ECHO DECAY FOR A DONOR SPIN WITH ONE FILTERED NOISE VARIABLE

1. Model

Two spin levels and one filter variable.

- Donor electron spin, rotating frame: H = ½ħω(t)σz.
- Gate voltage noise v(t) leaves a one-pole low-pass filter with assumed time constant tc = 1 ms and assumed rms output v_rms = 1 mV.
- Linear shift ω = κv, with assumed sensitivity κ = 12 rad ms⁻¹ mV⁻¹.
- The filter input is zero-mean Gaussian white noise, and the output is stationary before the sequence starts.

All numbers below are those of this model. The rms angular frequency shift is s = κ v_rms = 12 rad/ms, so s·tc = 12.

The filter equation, written for ω, is

tc dω/dt = −ω + ξ(t), ⟨ξ(t)ξ(t′)⟩ = 2s²tc δ(t − t′).

The strength 2s²tc gives the stationary variance (2s²tc/tc²)∫₀^∞ exp(−2τ/tc) dτ = s².

Sequence: spin prepared along +x, ideal instantaneous π rotation about x at t/2, readout of σx at total time t. The π rotation reverses the phase gathered before it. Hence

⟨σx⟩ = ⟨cos φ⟩ = W(t), φ = ∫₀ᵗ y(t′)ω(t′) dt′,

with y = +1 in the first half and y = −1 in the second. φ is linear in Gaussian variables, so it is Gaussian with zero mean and

W = exp(−χ), χ = ½⟨φ²⟩.

2. Closed solution

Integrate the filter equation from ω(0) = ω₀:

ω(t′) = ω₀ exp(−t′/tc) + (1/tc)∫₀^t′ exp[−(t′ − u)/tc] ξ(u) du.

Insert this in φ and exchange the order of integration:

φ = ω₀G(0) + (1/tc)∫₀ᵗ G(u)ξ(u) du,
G(u) = ∫ᵤᵗ y(t′) exp[−(t′ − u)/tc] dt′.

Put x = t/tc and a = exp(−x/2). Then

u < t/2: G = tc{1 − (2 − a) exp[−(t/2 − u)/tc]}
u > t/2: G = −tc{1 − exp[−(t − u)/tc]}

and G(0) = tc(1 − a)². The initial value ω₀ is independent of the later ξ, so the two variances add:

χ = ½s²G(0)² + (s²/tc)∫₀ᵗ G² du.

The pieces, in units of s²tc², are

initial value: ½(1 − a)⁴
first half: x/2 − 2(2 − a)(1 − a) + ½(2 − a)²(1 − a²)
second half: x/2 − 2(1 − a) + ½(1 − a²)

In the sum the a³ and a⁴ terms cancel:

χ = s²tc²[t/tc − 3 + 4 exp(−t/2tc) − exp(−t/tc)].

3. Comparison with the general statement

Take any stationary zero-mean Gaussian frequency noise with correlation C(τ) = s² exp(−|τ|/tc). Its echo exponent is

χ = ½∫₀ᵗ∫₀ᵗ y(t₁)y(t₂)C(t₁ − t₂) dt₁dt₂.

Each half contributes s²tc²(x/2 − 1 + a) to χ. The cross term between the halves contributes −s²tc²(1 − a)². The sum is

s²tc²[2(x/2 − 1 + a) − (1 − a)²] = s²tc²(x − 3 + 4a − a²),

which is the solution of section 2. The single filter variable thus reproduces the general result at every t.

4. Short times

Differentiate the bracket with respect to x:

d/dx(x − 3 + 4e^(−x/2) − e^(−x)) = (1 − e^(−x/2))².

So χ grows monotonically from zero. For q > 0, q − q²/2 < 1 − e^(−q) < q. This gives q² − q³ < (1 − e^(−q))² < q²: for q < 1 by squaring, for q ≥ 1 because the left side is not positive. With q = x/2, integration from zero yields

0 < χ₃ − χ < s²t⁴/(32tc²), χ₃ = s²t³/(12tc).

Two consequences:

- For t ≪ tc the exponent tends to χ₃, in the sense χ/χ₃ → 1.
- W → exp(−χ₃) with small relative error if also s²t⁴/(32tc²) ≪ 1. At fixed s·tc this follows as t/tc → 0.

5. Numbers

t (ms) | χ | χ₃ | W = exp(−χ) | exp(−χ₃)
0.1 | 0.0116 | 0.0120 | 0.989 | 0.988
0.3 | 0.290 | 0.324 | 0.748 | 0.723
0.6 | 2.08 | 2.59 | 0.125 | 0.0749

The 1/e echo time solves χ = 1:

full expression: 0.462 ms
cubic exponent, t = (12tc/s²)^(1/3): 0.437 ms

The cubic time is the shorter one, as χ < χ₃ requires.

The full echo signal W = exp(−χ) is compared with the cubic approximation exp(−χ₃) as a function of the total time t, with tc = 1 ms and s = 12 rad/ms held fixed. The two curves start together, then the cubic one drops below the full one and reaches the 1/e level first.

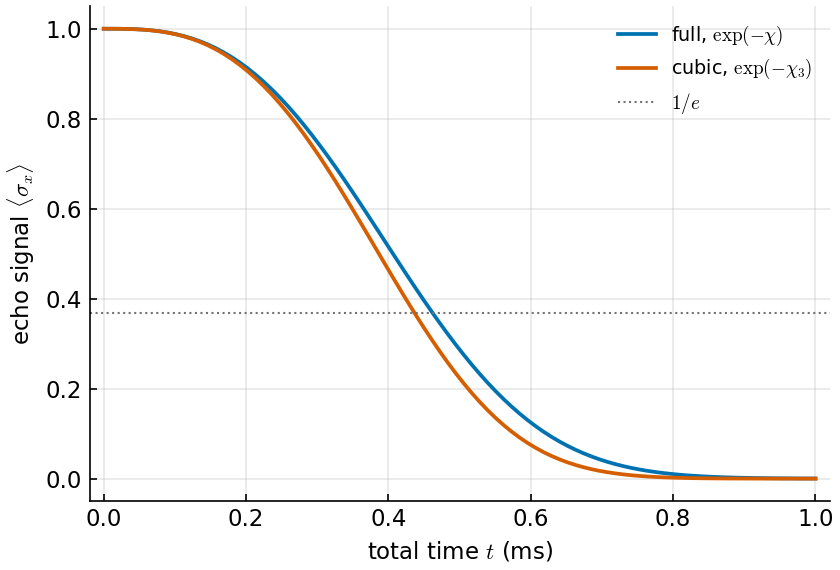

